# Coherent strain of a wurtzite film on a semipolar plane

## 1. Premises and conventions

A film occupies $0\le z\le d$, with $z=\mathbf n\cdot\mathbf x$. The unit normal $\mathbf n$ points from the substrate to the free surface.

1. The film is homogeneous, flat and laterally infinite. Its displacement gradient depends on $z$ alone.
2. The substrate is rigid and unstrained. Film and substrate are wurtzite crystals of the same orientation.
3. The interface is coherent: every lattice point of the film in that plane sits on the corresponding lattice point of the substrate.
4. The top surface is free of traction, and there are no body forces.
5. Elasticity is linear, and terms of second order in the mismatch are dropped from the strain. Stress depends on strain alone, $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$, with no piezoelectric term.
6. The film stiffness has the symmetries $C_{ijkl}=C_{jikl}=C_{ijlk}=C_{klij}$ and is positive definite: $\varepsilon:C:\varepsilon>0$ for every symmetric $\varepsilon\ne0$.

Repeated tensor indices are summed, $(C:\varepsilon)_{ij}=C_{ijkl}\varepsilon_{kl}$, and $(\mathbf b\otimes\mathbf n)_{ij}=b_in_j$. Strain is measured from the relaxed film and is positive in tension. Shear strains are tensor components, half the engineering shears. Axis 3 lies along the crystal's $c$ axis.

## 2. What coherency fixes

Let $a_f,c_f$ be the lattice constants of the relaxed film and $a_s,c_s$ those of the substrate. The displacement $\mathbf u=\varepsilon^0\mathbf x$ carries the whole film lattice onto the substrate lattice if

$$\varepsilon^0=\mathrm{diag}(\varepsilon_a,\varepsilon_a,\varepsilon_c),\qquad \varepsilon_a=\frac{a_s-a_f}{a_f},\qquad \varepsilon_c=\frac{c_s-c_f}{c_f}.\tag{1}$$

This is the full mismatch strain tensor. Premise 3 imposes it on the interface plane and leaves the rest of the film free. Write therefore

$$\mathbf u=\varepsilon^0\mathbf x+\mathbf w,\qquad \mathbf w=0\ \text{at}\ z=0 .$$

Let $\partial_t$ be a derivative along any direction in the interface. By premise 1, $\partial_z(\partial_t\mathbf w)=\partial_t(\partial_z\mathbf w)=0$. Since $\partial_t\mathbf w$ vanishes at $z=0$, it vanishes throughout the film, so $\mathbf w=\mathbf w(z)$.

Define $\mathbf b=d\mathbf w/dz$. The displacement gradient is $\partial_ju_i=\varepsilon^0_{ij}+b_in_j$, and its symmetric part is the strain:

$$\varepsilon=\varepsilon^0+\tfrac12(\mathbf b\otimes\mathbf n+\mathbf n\otimes\mathbf b).\tag{2}$$

For vectors $\mathbf v,\mathbf v'$ perpendicular to $\mathbf n$, (2) gives $\mathbf v\cdot\varepsilon\,\mathbf v'=\mathbf v\cdot\varepsilon^0\mathbf v'$. Coherency thus fixes the three in-plane strain components. The other three are set by $\mathbf b$.

The normals of corresponding planes in the relaxed film and in the substrate differ at first order in $\varepsilon^0$. This changes $\mathbf b\otimes\mathbf n$ at second order, so by premise 5 the substrate normal serves as $\mathbf n$.

## 3. What equilibrium fixes

The stress depends on $z$ alone, so the equilibrium condition $\partial_j\sigma_{ij}=0$ reads $d(\sigma_{ij}n_j)/dz=0$. The traction $\sigma\mathbf n$ is therefore constant. It vanishes at $z=d$ by premise 4, hence

$$\sigma\mathbf n=0\quad\text{throughout the film.}\tag{3}$$

Insert (2) into Hooke's law. Because $C_{ijkl}=C_{ijlk}$, the two terms containing $\mathbf b$ contribute equally:

$$\sigma_{ij}=C_{ijkl}\varepsilon^0_{kl}+C_{ijkl}b_kn_l .$$

Contract with $n_j$. Condition (3) becomes

$$K\mathbf b=-\mathbf t^0,\qquad K_{ik}=C_{ijkl}n_jn_l,\qquad \mathbf t^0=(C:\varepsilon^0)\,\mathbf n .\tag{4}$$

The matrix $K$ is symmetric because $C_{ijkl}=C_{klij}$. To show that it is invertible, take any $\mathbf v\ne0$ and set $\eta=\tfrac12(\mathbf v\otimes\mathbf n+\mathbf n\otimes\mathbf v)$. Then

$$\eta:\eta=\tfrac12\left[\mathbf v\cdot\mathbf v+(\mathbf v\cdot\mathbf n)^2\right]>0,$$

so $\eta\neq0$, and premise 6 gives $\mathbf v\cdot K\mathbf v=\eta:C:\eta>0$. Thus $K$ is positive definite and (4) has one solution:

$$\boxed{\ \varepsilon=\varepsilon^0+\tfrac12(\mathbf b\otimes\mathbf n+\mathbf n\otimes\mathbf b),\qquad \mathbf b=-K^{-1}(C:\varepsilon^0)\,\mathbf n\ }\tag{5}$$

Neither $z$ nor $d$ appears in (5). Under premises 1–6 the strain is uniform and independent of the film thickness.

**Energy.** For a trial vector $\mathbf b$ in (2), the elastic energy density is

$$U=\tfrac12\,\varepsilon:C:\varepsilon=U_0+\mathbf b\cdot\mathbf t^0+\tfrac12\,\mathbf b\cdot K\mathbf b,\qquad U_0=\tfrac12\,\varepsilon^0:C:\varepsilon^0 .$$

Setting $\partial U/\partial\mathbf b=0$ reproduces (4). Since $K$ is positive definite, (5) is the minimum, with

$$U=U_0+\tfrac12\,\mathbf b\cdot\mathbf t^0 .\tag{6}$$

## 4. Components for wurtzite

With Voigt constants and $C_{66}=(C_{11}-C_{12})/2$, Hooke's law for a hexagonal crystal is

$$\begin{aligned}
\sigma_{11}&=C_{11}\varepsilon_{11}+C_{12}\varepsilon_{22}+C_{13}\varepsilon_{33}, & \sigma_{23}&=2C_{44}\varepsilon_{23},\\
\sigma_{22}&=C_{12}\varepsilon_{11}+C_{11}\varepsilon_{22}+C_{13}\varepsilon_{33}, & \sigma_{13}&=2C_{44}\varepsilon_{13},\\
\sigma_{33}&=C_{13}(\varepsilon_{11}+\varepsilon_{22})+C_{33}\varepsilon_{33}, & \sigma_{12}&=2C_{66}\varepsilon_{12}.
\end{aligned}\tag{7}$$

Both (1) and (7) keep their form under rotation about $c$. Axis 1 may therefore be placed along the basal projection of $\mathbf n$:

$$\mathbf n=(n_1,0,n_3)=(\sin\theta,0,\cos\theta).$$

The strain (5) is unchanged under $\mathbf n\to-\mathbf n$, so $0\le\theta\le\pi/2$ covers all planes. Semipolar planes have $0<\theta<\pi/2$.

The plane $(h\,k\,\overline{h+k}\,l)$ is normal to a reciprocal lattice vector with basal length $4\pi\sqrt{h^2+hk+k^2}/(\sqrt3\,a_s)$ and axial component $2\pi l/c_s$. Hence

$$\tan\theta=\frac{2\sqrt{h^2+hk+k^2}}{\sqrt3\,l}\,\frac{c_s}{a_s}.\tag{8}$$

**Source term.** From (1) and (7), $C:\varepsilon^0=\mathrm{diag}(p,p,q)$, where

$$p=(C_{11}+C_{12})\varepsilon_a+C_{13}\varepsilon_c,\qquad q=2C_{13}\varepsilon_a+C_{33}\varepsilon_c .\tag{9}$$

So $\mathbf t^0=(pn_1,0,qn_3)$ and $U_0=p\varepsilon_a+\tfrac12q\varepsilon_c$.

**The matrix $K$.** The vector $K\mathbf b$ is the traction produced by the $\mathbf b$ term of (2). Applying (7) to that term gives

$$\begin{aligned}
(K\mathbf b)_1&=(C_{11}b_1n_1+C_{13}b_3n_3)\,n_1+C_{44}(b_1n_3+b_3n_1)\,n_3,\\
(K\mathbf b)_2&=(C_{66}n_1^2+C_{44}n_3^2)\,b_2,\\
(K\mathbf b)_3&=C_{44}(b_1n_3+b_3n_1)\,n_1+(C_{13}b_1n_1+C_{33}b_3n_3)\,n_3 .
\end{aligned}$$

The second row is decoupled and $t^0_2=0$, so $b_2=0$. The remaining block has

$$K_{11}=C_{11}n_1^2+C_{44}n_3^2,\qquad K_{33}=C_{44}n_1^2+C_{33}n_3^2,\qquad K_{13}=(C_{13}+C_{44})n_1n_3 .$$

Its determinant $D=K_{11}K_{33}-K_{13}^2$ is positive because $K$ is positive definite. Expanded,

$$D=C_{11}C_{44}n_1^4+(C_{11}C_{33}-C_{13}^2-2C_{13}C_{44})\,n_1^2n_3^2+C_{33}C_{44}n_3^4 .$$

**Solution.** Cramer's rule gives

$$b_1=-\frac{n_1}{D}\left[K_{33}\,p-(C_{13}+C_{44})n_3^2\,q\right],\qquad b_3=-\frac{n_3}{D}\left[K_{11}\,q-(C_{13}+C_{44})n_1^2\,p\right].\tag{10}$$

The strain in crystal axes follows from (2):

$$\varepsilon_{11}=\varepsilon_a+b_1n_1,\quad \varepsilon_{22}=\varepsilon_a,\quad \varepsilon_{33}=\varepsilon_c+b_3n_3,\quad \varepsilon_{13}=\tfrac12(b_1n_3+b_3n_1),\tag{11}$$

with $\varepsilon_{12}=\varepsilon_{23}=0$.

## 5. The shear in the plane of $c$ and $\mathbf n$

A shear component depends on the axes, so two frames are treated in turn.

**Crystal axes.** Insert (10) into $\varepsilon_{13}$. The terms in $C_{44}$ cancel in the numerator, leaving

$$\varepsilon_{13}=-\frac{n_1n_3}{2D}\left(A\,n_3^2+B\,n_1^2\right),\tag{12}$$

$$\begin{aligned}
A&=C_{33}p-C_{13}q=\left[(C_{11}+C_{12})C_{33}-2C_{13}^2\right]\varepsilon_a,\\
B&=C_{11}q-C_{13}p=C_{13}(C_{11}-C_{12})\,\varepsilon_a+(C_{11}C_{33}-C_{13}^2)\,\varepsilon_c .
\end{aligned}$$

Premise 6 fixes the signs of three factors:

- A pure shear $\varepsilon_{12}$ requires $C_{11}>C_{12}$.
- Diagonal strains with $\varepsilon_{22}=0$ require $C_{11}C_{33}>C_{13}^2$.
- Diagonal strains with $\varepsilon_{11}=\varepsilon_{22}$ require $(C_{11}+C_{12})C_{33}>2C_{13}^2$.

Suppose that $C_{13}\ge0$ and that $\varepsilon_a$ and $\varepsilon_c$ have the same sign. Then $A$ and $B$ share that sign. The shear $\varepsilon_{13}$ is then nonzero on every semipolar plane, with sign opposite to that of the mismatch.

**Film axes.** Take the right-handed triad $\mathbf m=(n_3,0,-n_1)$, $\mathbf e_2=(0,1,0)$, $\mathbf n$. The subscripts $m$ and $n$ label these directions and are not summed. With $b_m=b_1n_3-b_3n_1$ and $b_n=b_1n_1+b_3n_3$, projection of (2) gives

$$\begin{aligned}
\varepsilon_{mm}&=\varepsilon_an_3^2+\varepsilon_cn_1^2,\\
\varepsilon_{nn}&=\varepsilon_an_1^2+\varepsilon_cn_3^2+b_n,\\
\varepsilon_{mn}&=(\varepsilon_a-\varepsilon_c)\,n_1n_3+\tfrac12b_m .
\end{aligned}\tag{13}$$

For an isotropic stiffness with shear modulus $\mu$, $\sigma_{mn}=2\mu\varepsilon_{mn}$, and (3) forces $\varepsilon_{mn}=0$. A shear in film axes therefore requires elastic anisotropy.

**Origin of the crystal shear.** By (3) and $\sigma_{12}=\sigma_{23}=0$, the stress is

$$\sigma=\sigma_{mm}\,\mathbf m\otimes\mathbf m+\sigma_{22}\,\mathbf e_2\otimes\mathbf e_2 .$$

Its component $\sigma_{13}$ is $-\sigma_{mm}n_1n_3$. Comparison with (7) and (12) gives

$$\varepsilon_{13}=-\frac{\sigma_{mm}\,n_1n_3}{2C_{44}},\qquad \sigma_{mm}=\frac{C_{44}}{D}\left(A\,n_3^2+B\,n_1^2\right).\tag{14}$$

The shear $\varepsilon_{13}$ is thus the response to the in-plane stress resolved on the inclined basal plane.

## 6. Polar and nonpolar limits

- **Polar plane, $\theta=0$.** Here $b_1=0$ and $b_3=-q/C_{33}$. So $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_a$ and $\varepsilon_{33}=-2C_{13}\varepsilon_a/C_{33}$.
- **Nonpolar plane, $\theta=\pi/2$.** Here $b_3=0$ and $b_1=-p/C_{11}$. So $\varepsilon_{22}=\varepsilon_a$, $\varepsilon_{33}=\varepsilon_c$ and $\varepsilon_{11}=-(C_{12}\varepsilon_a+C_{13}\varepsilon_c)/C_{11}$.

In both limits $n_1n_3=0$ and $b_m=0$, so both shears vanish.

## 7. Illustration: a model In$_x$Ga$_{1-x}$N film on $(20\bar21)$ GaN

Take $x$ = 0.25. The parameters below define a model film, and the results are those of the model.

- Assumed substrate lattice constants: $a_s$ = 0.32 nm and $c_s$ = 0.52 nm.
- Assumed film lattice constants: $a_f=a_s(1+g_ax)$ and $c_f=c_s(1+g_cx)$, with $g_a$ = 0.11 and $g_c$ = 0.10.
- Three film stiffnesses are assumed equal to the compiled values for GaN (Oses 2018): $C_{11}$ = 390 GPa, $C_{33}$ = 398 GPa and $C_{44}$ = 105 GPa.
- The other two are assumed: $C_{12}$ = 140 GPa and $C_{13}$ = 100 GPa. The resulting stiffness is positive definite.

Equation (8) gives $\tan\theta=4c_s/(\sqrt3\,a_s)$, so $\theta$ = 75.1°. Equation (1) gives $\varepsilon_a$ = −2.68 % and $\varepsilon_c$ = −2.44 %. From (9), $p$ = −16.6 GPa and $q$ = −15.1 GPa.

The block of $K$ has $K_{11}$ = 371 GPa, $K_{33}$ = 124 GPa and $K_{13}$ = 51.0 GPa. Equation (10) then gives $b_1$ = 4.13 % and $b_3$ = 1.42 %. The strains follow from (11) and (13):

| Crystal axes | Strain (%) | Film axes | Strain (%) |
|---|---|---|---|
| $\varepsilon_{11}$ | 1.32 | $\varepsilon_{mm}$ | −2.45 |
| $\varepsilon_{22}$ | −2.68 | $\varepsilon_{22}$ | −2.68 |
| $\varepsilon_{33}$ | −2.07 | $\varepsilon_{nn}$ | 1.70 |
| $\varepsilon_{13}$ | 1.22 | $\varepsilon_{mn}$ | −0.214 |

By (14) and (7), the in-plane stresses are $\sigma_{mm}$ = −10.3 GPa and $\sigma_{22}$ = −10.7 GPa. By (6), relaxation through $\mathbf b$ lowers the energy density from $U_0$ = 629 J/cm³ to $U$ = 269 J/cm³.

The model film is compressed in both in-plane directions and expands along its normal. Its $c$ axis is compressed, whereas on the polar plane the same film would be stretched along $c$ by 1.34 %. The crystal shear is positive, as (12) requires for negative mismatch. It is opposite in sign to the shear in film axes and 5.7 times as large in magnitude.

The inclination $\theta$ runs from the polar to the nonpolar plane in the plot of the strains (11) and (13), with $x$ = 0.25 and the stiffnesses held fixed and $(20\bar21)$ marked at 75.1°. Between the two limits $\varepsilon_{33}$ passes from tension to compression, and $\varepsilon_{11}$ does the reverse. Both shears vanish at the ends; the crystal shear $\varepsilon_{13}$ is positive on every semipolar plane, while the smaller $\varepsilon_{mn}$ changes sign.

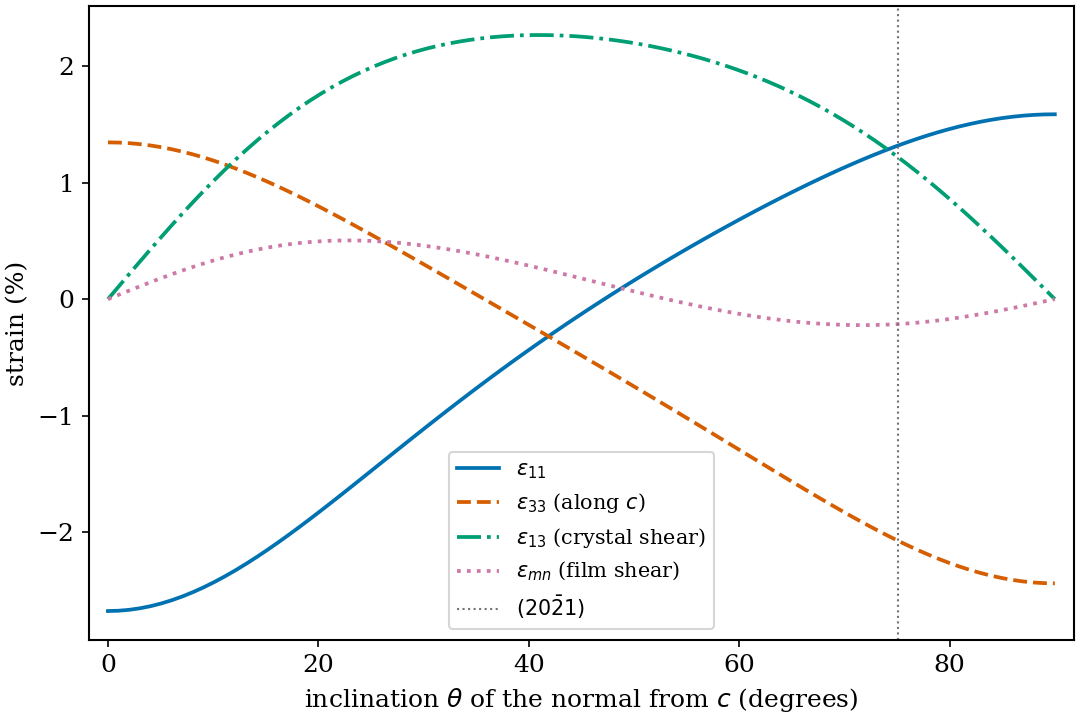

